# How many wiring levels? Limits and scaling of the track-length balance

A wiring stack is sufficient when the track length it offers covers the wire length that the gates demand. This balance fixes the number of levels. Via stacks and the growth of wire length with gate count then set the limits of the simple scaling law.

## The balance

Take a square chip of area $A$ with $N$ gates on a uniform square grid. The gate pitch is

$$g=\sqrt{A/N}.$$

Each gate contributes $f$ wires, every wire being counted once. Their mean length is $L$ gate pitches. The demand is therefore

$$D=fN\,Lg=fL\sqrt{NA}.$$

All levels have the same wire pitch $w$, which is line width plus spacing. One level holds parallel tracks of total length $A/w$, of which signal wires can use the fraction $e$, the routing efficiency. The supply per level is $eA/w$. Dividing demand by supply gives the bare level count

$$n_0=\frac{D}{eA/w}=\frac{fLw}{e}\sqrt{\frac{N}{A}}=\frac{fLx}{e},\qquad x=\frac{w}{g}.$$

Power delivery enters through $e$. If power lines take a fraction $\sigma$ of the tracks and the router fills a fraction $\eta$ of the rest, then $e=\eta(1-\sigma)$. For small $\sigma$,

$$n_0(\sigma)=\frac{n_0(0)}{1-\sigma}=n_0(0)\left[1+\sigma+O(\sigma^2)\right].$$

## What dimensional analysis fixes

The level count is a pure number, and the lengths available are $w$ and $\sqrt A$. Dimensions alone thus allow any function of $w/\sqrt A$, $N$, $f$, $L$ and $e$.

Tiling removes one variable. Place copies of a chip side by side, without wires between them: $N$ and $A$ grow by the same factor, while $w$, $f$, $L$, $e$ and the level count stay fixed. Now take two chips with equal $A/N$, holding $N_1$ and $N_2$ gates. Then $N_2$ copies of the first and $N_1$ copies of the second have the same gate count and the same area, so both chips need the same number of levels. The count depends on $N$ and $A$ through $N/A$, and dimensions combine this with $w$ into $x=w\sqrt{N/A}$. The power of $x$ comes from the balance: demand per area scales as $1/g$ and supply per area as $1/w$.

## Numbers for the chip

The chip has 10⁷ gates on 10 mm² at a wire pitch of 40 nm. The gate pitch is 1 µm, and $x=$ 0.0400.

The remaining inputs are assumed model parameters: $f=$ 3, $\eta=$ 0.5, $\sigma=$ 0.2, and a length exponent $s=$ 0.2, defined in the section on gate count. They give $e=$ 0.400 and $L=$ 16.1. The bare count is

$n_0=$ 4.82, which rounds up to 5 levels.

Without the power reservation the bare count would be 3.86.

Rounding is the first correction. The number built is $\lceil n_0\rceil$, which exceeds $n_0$ by less than one level. The relative excess is below $1/n_0$ and vanishes for large $n_0$. For $0<n_0\le1$ one level suffices, and the power law no longer sets the number built.

## Via stacks: the limit at large demand

A wire on an upper level must reach its gates through the levels below. Add these premises:

- Each wire lies on one level, where it may bend, and has two ends.
- Each end drops a via stack through every lower level.
- A stack blocks a track length $bw$ on each level it crosses. This loss is not contained in $e$.
- The mean wire length is $L$ on every level, and wire numbers are treated as continuous.

A level without stacks from above holds $m=eA/(wLg)$ wires. One wire above removes room for

$$r=\frac{2bw}{Lg}=\frac{2bx}{L}$$

wires on each lower level. Take $r<1$. Let $S_j$ be the number of wires on the top $j$ levels when all are full. Then

$$S_{j+1}=S_j+(m-rS_j)=m+(1-r)S_j,\qquad S_0=0.$$

Since $1-r>0$, a larger $S_j$ gives a larger $S_{j+1}$, so filling each level gives the greatest total. The recursion sums to

$$S_j=m\,\frac{1-(1-r)^j}{r}.$$

Set $S_n=fN$ and use $fN/m=n_0$. The result is

$$n=\frac{\ln(1-\rho)}{\ln(1-r)},\qquad \rho=rn_0=\frac{2bfx^2}{e}<1.$$

The number built is $\lceil n\rceil$. With $F(y)=-\ln(1-y)/y$, the same result reads

$$n=n_0\,\frac{F(\rho)}{F(r)}.$$

### Small blockage

Since $F(y)=1+y/2+O(y^2)$, the limit $r\to0$ at fixed $n_0$ gives

$$n=n_0\left[1+\frac{\rho-r}{2}+O(r^2)\right]
=\frac{fLx}{e}\left[1+\frac{bfx^2}{e}-\frac{bx}{L}+O(r^2)\right].$$

The correction is $r(n_0-1)/2$. It vanishes at $n_0=1$, because a single level has no stacks from above.

With an assumed $b=$ 2, the chip has $r=$ 0.00995 and $\rho=$ 0.0480. The full formula gives $n=$ 4.92, hence 5 levels; the leading correction gives 4.91.

### Approach to the capacity limit

As $j\to\infty$, $S_j$ tends to $m/r$. At $\rho=1$ the demand equals this limit, and no finite stack holds all wires. Write $\rho=1-\delta$. For small $r$,

$$n=\ln\frac1\delta\left[\frac1r-\frac12+O(r)\right].$$

The count diverges logarithmically as $\delta\to0$. The limiting condition $2bfx^2=e$ does not contain $L$: it compares the track length blocked by all stacks, $2fNbw$, with the supply of one level, $eA/w$.

A crossover between the two regimes can be defined by $F(\rho)=2$, where blockage doubles the count in the limit $r\to0$. Its solution is $\rho=$ 0.797. Reached by widening the wire pitch alone, this corresponds to $w=$ 163 nm.

The level count before rounding is plotted against the wire pitch $w$, with $N=$ 10⁷, $A=$ 10 mm², $f=$ 3, $L=$ 16.1, $e=$ 0.400 and $b=$ 2 held fixed. The three curves nearly coincide at small $w$. Toward the capacity limit the full result climbs steeply, while the leading correction falls well short of it and the bare count stays linear.

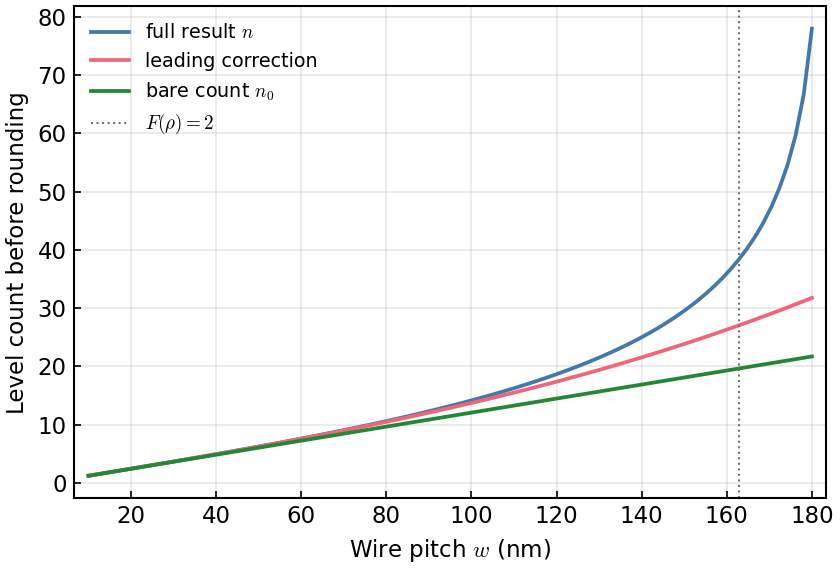

## The regimes of each parameter

Vary one parameter and hold the other five, as well as $b$, fixed. Three powers describe the response:

| Parameter | Power in $n_0$ | Power in $\rho$ | Power in $r$ |
|---|---:|---:|---:|
| $w$ | $1$ | $2$ | $1$ |
| $N$ | $1/2$ | $1$ | $1/2$ |
| $A$ | $-1/2$ | $-1$ | $-1/2$ |
| $f$ | $1$ | $1$ | $0$ |
| $L$ | $1$ | $0$ | $-1$ |
| $e$ | $-1$ | $-1$ | $0$ |

The first column gives the bare law. The other two give the scaling of the two terms in the leading correction $(\rho-r)/2$. Small $w$, $N$ or $f$, and large $A$, lead toward the one-level regime. The opposite directions lead to the capacity limit. Lowering $e$ also leads there, but raising it stops at $e=1$.

The mean length behaves differently, because $\rho$ does not depend on it. For large $L$, the expansion $1/F(r)=1-r/2+O(r^2)$ yields

$$n=F(\rho)\left[\frac{fLx}{e}-\frac{\rho}{2}+O(1/L)\right].$$

The count stays linear in $L$, with a slope raised by $F(\rho)$ and a negative offset. For small $L$, the one-level regime begins at $L=e/(fx)$.

The crossovers follow from $n_0=1$ and $\rho=1$:

| Parameter | Model chip | One level, $n_0=1$ | Capacity limit, $\rho=1$ |
|---|---:|---:|---:|
| $w$ (nm) | 40 | 8.30 | 183 |
| $N$ | 10⁷ | 4.30 × 10⁵ | 2.08 × 10⁸ |
| $A$ (mm²) | 10 | 233 | 0.480 |
| $f$ | 3 | 0.622 | 62.5 |
| $L$ | 16.1 | 3.33 | none |
| $e$ | 0.400 | none up to $e=1$ | 0.0192 |

At $e=1$ the bare count is still 1.93, so better routing alone cannot bring this model chip to one level.

The last entry also limits the power reservation. At fixed $\eta$, the condition $\rho=1$ is reached when $\sigma=1-2bfx^2/\eta=$ 0.962.

## When wire length grows with gate count

The table holds $L$ fixed while $N$ changes. To let it respond, assume that wire lengths $\ell$, in gate pitches, have a probability density proportional to $\ell^{s-2}$ for $1\le\ell\le\Lambda$. Here $0<s<1$, and the upper cutoff is the chip side, $\Lambda=\sqrt N$. Dividing the first moment by the normalisation gives

$$L=\frac{\int_1^\Lambda \ell^{s-1}\,d\ell}{\int_1^\Lambda \ell^{s-2}\,d\ell}
=\frac{1-s}{s}\,\frac{\Lambda^s-1}{1-\Lambda^{s-1}}.$$

For $s\to0$ at fixed $\Lambda$, with $u=\ln\Lambda$,

$$L=\frac{u}{1-1/\Lambda}\left[1+s\left(\frac u2-1+\frac{u}{\Lambda-1}\right)+O(s^2)\right].$$

For $\Lambda\gg1$ and $su\ll1$, the mean length thus grows as $\tfrac12\ln N$. In the opposite limit, $\Lambda\to\infty$ at fixed $0<s<1/2$,

$$L=\frac{1-s}{s}\,N^{s/2}\left[1-N^{-s/2}+O\!\left(N^{(s-1)/2}\right)\right].$$

The crossover lies at $s\ln\Lambda=1$, or $N_c=e^{2/s}$, where $e$ denotes the base of natural logarithms. For the assumed $s$ this is 2.20 × 10⁴ gates, and the model chip lies above it.

Deep in the power-law regime, $n_0$ grows as $N^{(1+s)/2}$ at fixed $A$ and as $N^{s/2}$ at fixed gate density, with $w$, $f$ and $e$ held fixed. At finite $N$, the local exponent of the mean length is

$$\frac{d\ln L}{d\ln N}=\frac12\left[\frac{s\Lambda^s}{\Lambda^s-1}-\frac{(1-s)\Lambda^{s-1}}{1-\Lambda^{s-1}}\right].$$

It equals 0.124 for the model chip. At fixed area, the bare count therefore has the local exponent 0.624.

## Two ways to shrink

Halve the gate pitch at fixed area, so that $N$ grows fourfold. Keep $f$, $e$, $b$ and $s$ fixed, and let $L$ follow the length distribution.

| Case | $x$ | $n_0$ | $n$ | Levels built |
|---|---:|---:|---:|---:|
| Original chip | 0.0400 | 4.82 | 4.92 | 5 |
| Gate and wire pitch halved | 0.0400 | 5.71 | 5.83 | 6 |
| Gate pitch halved, wire pitch kept | 0.0800 | 11.4 | 12.6 | 13 |

When both pitches shrink together, $x$ and $\rho$ stay fixed, and the rise in $n_0$ comes from the longer mean wire in gate pitches. When the wire pitch is kept, $n_0$ doubles relative to the first shrink and $\rho$ grows fourfold. The ratio of wire pitch to gate pitch thus controls both the bare level count and the distance from the via-capacity limit.